\section{Small Fermi surfaces: the cut-off at $2k_F$}

In a metal or semimetal with Fermi wavenumber $k_F$, a carrier that stays on a spherical Fermi surface changes its wavevector by at most $2k_F$. If $2k_F$ is smaller than the Debye wavenumber $q_D$, this diameter sets the temperature scale of acoustic-phonon scattering:
\begin{equation}
k_B T_{BG}=2\hbar s k_F ,
\label{tbg}
\end{equation}
with $s$ the longitudinal sound velocity. The momentum relaxation rate is
\begin{equation}
\frac1\tau=\frac{4}{\tau_1}\left(\frac{T}{T_{BG}}\right)^5 J_5\!\left(\frac{T_{BG}}{T}\right),
\qquad
J_5(x)=\int_0^x\frac{z^5\,dz}{(e^z-1)(1-e^{-z})},
\label{main}
\end{equation}
\begin{equation}
\frac1{\tau_1}=\frac{m k_F E_1^2 k_B T_{BG}}{\pi\hbar^3 d s^2}.
\label{tau1}
\end{equation}
Here $m$ is the effective mass, $E_1$ the deformation potential and $d$ the mass density.

\subsection{Model and conventions}

One spherical, parabolic, spin-degenerate pocket holds $n=k_F^3/(3\pi^2)$ carriers per volume. For holes, $\varepsilon_k=\hbar^2k^2/(2m)$ is the hole energy, counted positive into the band. The density of states per spin and volume at the Fermi energy $\varepsilon_F$ is $g=mk_F/(2\pi^2\hbar^2)$. Longitudinal phonons have $\omega=sq$ and the thermal occupation $N(\omega)=1/(e^{z}-1)$, with $z=\hbar\omega/(k_BT)$.

The coupling energy is $E_1$ times the dilatation. A mode in volume $V$ has displacement amplitude $\sqrt{\hbar/(2dV\omega)}$, so its squared matrix element is
\begin{equation}
|M_q|^2=E_1^2q^2\,\frac{\hbar}{2dV\omega}=\frac{E_1^2\hbar q}{2dsV}.
\label{matrix}
\end{equation}
The time $\tau$ is defined by the momentum that carriers drifting at velocity $u$ lose per volume and time, $nmu/\tau$. In a steady field $\mathcal E$ this loss balances $ne\mathcal E$, so the mobility is $e\tau/m$.

\subsection{Derivation 1: the carriers' collision integral}

Write the carrier distribution as $f_k=f_0(\varepsilon_k)+(-\partial f_0/\partial\varepsilon)\phi_k$, with $f_0$ the Fermi function. The linearised Boltzmann collision term is
\begin{equation}
\left(\frac{\partial f_k}{\partial t}\right)_c=-\frac1{k_BT}\sum_{k'}P_{kk'}(\phi_k-\phi_{k'}),
\label{collision}
\end{equation}
where, with $q=|\mathbf k'-\mathbf k|$, the equilibrium transition rate is
\begin{equation}
P_{kk'}=\frac{2\pi}{\hbar}|M_q|^2 f_0(\varepsilon)[1-f_0(\varepsilon')]
\left[N\delta(\varepsilon'-\varepsilon-\hbar\omega)+(N+1)\delta(\varepsilon'-\varepsilon+\hbar\omega)\right].
\end{equation}

Take a rigidly displaced Fermi sea, $\phi_k=\hbar\mathbf k\cdot\mathbf u$. Multiply \eqref{collision} by the momentum along $\mathbf u$ and sum over states and both spins. By isotropy, $k_x(k_x-k'_x)$ may be replaced by $\mathbf k\cdot(\mathbf k-\mathbf k')/3$. With both wavevectors on the Fermi surface this equals $k_F^2(1-\cos\theta)/3$, where $\theta$ is the scattering angle. Hence
\begin{equation}
\frac{nm}{\tau}=\frac{2\hbar^2k_F^2}{3Vk_BT}\sum_{k,k'}P_{kk'}(1-\cos\theta).
\label{balance}
\end{equation}

Each sum becomes $Vg\int d\varepsilon$ with an angular average. The energy integrals for absorption and emission are
\begin{equation}
\int f_0(\varepsilon)[1-f_0(\varepsilon+\hbar\omega)]d\varepsilon=\frac{\hbar\omega}{1-e^{-z}},
\qquad
\int f_0(\varepsilon)[1-f_0(\varepsilon-\hbar\omega)]d\varepsilon=\frac{\hbar\omega}{e^{z}-1}.
\end{equation}
Multiplied by $N$ and $N+1$ respectively, they give equal contributions, with sum $2k_BT\,z/[(e^z-1)(1-e^{-z})]$. Since $2\hbar^2k_F^2g/3=nm$, equation \eqref{balance} becomes
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}gV\left\langle |M_q|^2(1-\cos\theta)\frac{2z}{(e^z-1)(1-e^{-z})}\right\rangle_\theta .
\label{angle}
\end{equation}

On the Fermi surface $q=2k_F\sin(\theta/2)$. Thus $1-\cos\theta=q^2/(2k_F^2)$ and $\tfrac12\sin\theta\,d\theta=q\,dq/(2k_F^2)$. Inserting these and \eqref{matrix} gives
\begin{equation}
\frac1\tau=\frac{mE_1^2}{4\pi\hbar^2dsk_F^3}\int_0^{2k_F}\frac{q^4z\,dq}{(e^z-1)(1-e^{-z})}.
\end{equation}
With $q=k_BTz/(\hbar s)$, the upper limit is $z=T_{BG}/T$ and
\begin{equation}
\frac1\tau=\frac{mE_1^2(k_BT)^5}{4\pi\hbar^7ds^6k_F^3}\,J_5\!\left(\frac{T_{BG}}T\right).
\label{raw}
\end{equation}
Replacing $k_F$ by means of \eqref{tbg} and using \eqref{tau1} turns the prefactor into $(4/\tau_1)(T/T_{BG})^5$, which is \eqref{main}.

\subsection{Derivation 2: phonons damped by a moving gas}

This route follows the phonon number. Let the carriers be in equilibrium at temperature $T$ in a frame moving at $\mathbf u$, so that $f_k=f_0(\varepsilon_k-\hbar\mathbf k\cdot\mathbf u)$. The net emission rate into mode $\mathbf q$ is
\begin{equation}
R_q=\frac{2\pi}{\hbar}|M_q|^2\,2\sum_k\left[(N+1)f_{k+q}(1-f_k)-Nf_k(1-f_{k+q})\right]\delta(\varepsilon_{k+q}-\varepsilon_k-\hbar\omega).
\end{equation}
For two Fermi functions whose arguments differ by $\hbar(\omega-\mathbf q\cdot\mathbf u)$,
\begin{equation}
f_{k+q}(1-f_k)=(f_k-f_{k+q})\,N(\omega-\mathbf q\cdot\mathbf u).
\end{equation}
Therefore
\begin{equation}
R_q=\gamma_q\left[N(\omega-\mathbf q\cdot\mathbf u)-N(\omega)\right],
\quad
\gamma_q=\frac{2\pi}{\hbar}|M_q|^2\,2\sum_k(f_k-f_{k+q})\delta(\varepsilon_{k+q}-\varepsilon_k-\hbar\omega).
\end{equation}
The bracket is already of first order in $u$, so $\gamma_q$ is needed at $u=0$.

The delta function fixes the cosine of the angle between $\mathbf k$ and $\mathbf q$ and contributes $m/(\hbar^2kq)$, provided $k\ge|q/2-ms/\hbar|$. Let $\varepsilon_{\min}$ be the energy at this smallest $k$. Then
\begin{equation}
2\sum_k(f_k-f_{k+q})\delta(\varepsilon_{k+q}-\varepsilon_k-\hbar\omega)
=\frac{Vm^2}{2\pi^2\hbar^4q}\int_{\varepsilon_{\min}}^{\infty}[f_0(\varepsilon)-f_0(\varepsilon+\hbar\omega)]d\varepsilon .
\end{equation}
The integral equals that of $f_0$ from $\varepsilon_{\min}$ to $\varepsilon_{\min}+\hbar\omega$. For a degenerate gas with $ms\ll\hbar k_F$ it is $\hbar\omega$ for $q<2k_F$ and zero for $q>2k_F$. Thus
\begin{equation}
\gamma_q=\frac{E_1^2m^2q}{2\pi d\hbar^3}\quad(q<2k_F),\qquad \gamma_q=0\quad(q>2k_F).
\label{gamma}
\end{equation}

Every emitted phonon removes momentum $\hbar\mathbf q$ from the carriers. Expanding $R_q$ to first order in $u$ and averaging the squared direction cosine to $1/3$ gives
\begin{equation}
\frac{nmu}{\tau}=u\int\frac{d^3q}{(2\pi)^3}\,\frac{\hbar q^2}{3}\gamma_q\left(-\frac{\partial N}{\partial\omega}\right),
\qquad
-\frac{\partial N}{\partial\omega}=\frac{\hbar}{k_BT}\frac1{(e^z-1)(1-e^{-z})}.
\label{force}
\end{equation}
Insert \eqref{gamma} and $n=k_F^3/(3\pi^2)$:
\begin{equation}
\frac1\tau=\frac{mE_1^2}{4\pi d\hbar k_F^3k_BT}\int_0^{2k_F}\frac{q^5\,dq}{(e^z-1)(1-e^{-z})}.
\end{equation}
The substitution $q=k_BTz/(\hbar s)$ gives \eqref{raw}, and hence \eqref{main}.

\subsection{The two temperature limits}

For $x=T_{BG}/T\ll1$, the expansion $z^2/[(e^z-1)(1-e^{-z})]=1-z^2/12+\dots$ gives $J_5=x^4/4-x^6/72+\dots$, so
\begin{equation}
\frac1\tau=\frac{mk_FE_1^2k_BT}{\pi\hbar^3ds^2}\left[1-\frac1{18}\left(\frac{T_{BG}}T\right)^2+\dots\right].
\label{high}
\end{equation}
The leading term is linear in $T$, and at $T=T_{BG}$ that term defines $1/\tau_1$. With the phonon temperature $\Theta=\hbar sq_D/k_B$, one has $T_{BG}/\Theta=2k_F/q_D$. For $2k_F\ll q_D$ the linear law therefore holds far below the Debye scale, in the window $T_{BG}\ll T\ll\Theta$, as long as also $k_BT\ll\varepsilon_F$.

For $T\ll T_{BG}$ the upper limit of $J_5$ may be taken to infinity. Expanding the denominator as $\sum_{j\ge1}je^{-jz}$ and integrating term by term gives $J_5(\infty)=120\,\zeta(5)$, and
\begin{equation}
\frac1\tau=\frac{480\,\zeta(5)}{\tau_1}\left(\frac T{T_{BG}}\right)^5 .
\label{low}
\end{equation}

\subsection{Worked model: a Bi hole pocket}

Represent the pocket by the spherical model with hole density 3.0 × 10¹⁷ cm$^{-3}$. The assumed parameters are $m/m_e=$ 0.15, $s=$ 2000 m/s, $E_1=$ 5 eV, $d=$ 10 g/cm$^3$ and a density of primitive cells of 1.5 × 10²² cm$^{-3}$, which fixes $q_D=(6\pi^2n_c)^{1/3}$. All results below belong to this model.

They are $k_F=$ 0.207 nm$^{-1}$, $q_D=$ 9.61 nm$^{-1}$, $T_{BG}=$ 6.33 K, $\Theta=$ 147 K, $\varepsilon_F/k_B=$ 126 K and $1/\tau_1=$ 1.08 × 10¹⁰ s$^{-1}$. The condition $2k_F<q_D$ is met. The last two columns divide the rate \eqref{main} by the linear term of \eqref{high} and by the fifth-power law \eqref{low}.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $T_{BG}/T$ & $1/\tau$ (s$^{-1}$) & ratio to linear & ratio to $T^5$ \\
\hline
0.3 & 21.1 & 1.28 × 10⁶ & 0.00251 & 1.00 \\
1 & 6.33 & 3.27 × 10⁸ & 0.192 & 0.619 \\
3 & 2.11 & 4.03 × 10⁹ & 0.789 & 0.0314 \\
10 & 0.633 & 1.66 × 10¹⁰ & 0.978 & 3.15 × 10⁻⁴ \\
\end{tabular}
\end{center}

At 10 K the rate is within 3 percent of the linear law, although this temperature is below $\Theta/10$.

The plot below shows the rate \eqref{main} against temperature, together with the linear term of \eqref{high} and the fifth-power law \eqref{low}, for the hole density 3.0 × 10¹⁷ cm$^{-3}$ and the assumed parameters above. The full rate leaves the $T^5$ law and bends over to the linear one, staying below both in the crossover. The two limiting laws meet at 1.34 K, well below $T_{BG}=$ 6.33 K.

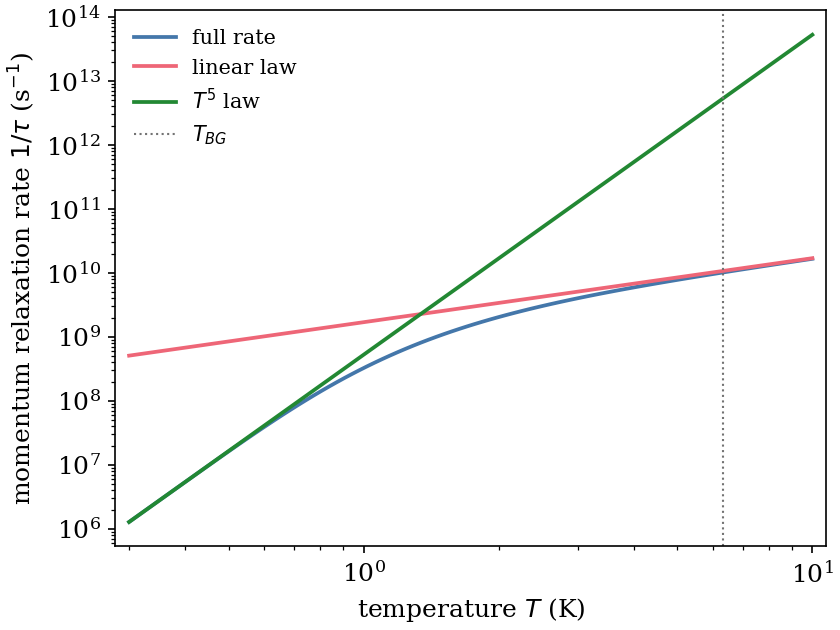

\subsection{What each route assumes}

\textbf{Both routes} use the pocket and coupling stated above, with constant $E_1$, weak coupling (golden rule), phonons held in equilibrium at $T$, and a rigidly displaced Fermi sea. Scattering into other pockets, umklapp processes and other scatterers are left out. The condition $2k_F<q_D$ places every contributing phonon inside the Debye sphere, and $\omega=sq$ is assumed up to $2k_F$.

\textbf{Derivation 1} places initial and final states on the Fermi surface when it evaluates $g$, $q$ and $\theta$. This requires $k_BT\ll\varepsilon_F$ and $k_BT_{BG}\ll\varepsilon_F$. The second condition is equivalent to $4s\ll v_F$, with $v_F=\hbar k_F/m$.

\textbf{Derivation 2} keeps the phonon energy in the delta function and uses $k_BT\ll\varepsilon_F$ and $s\ll v_F$ to obtain a sharp edge of $\gamma_q$ at $2k_F$. It also takes the carriers to be thermal in the moving frame at the lattice temperature, and expands for $u\ll s$.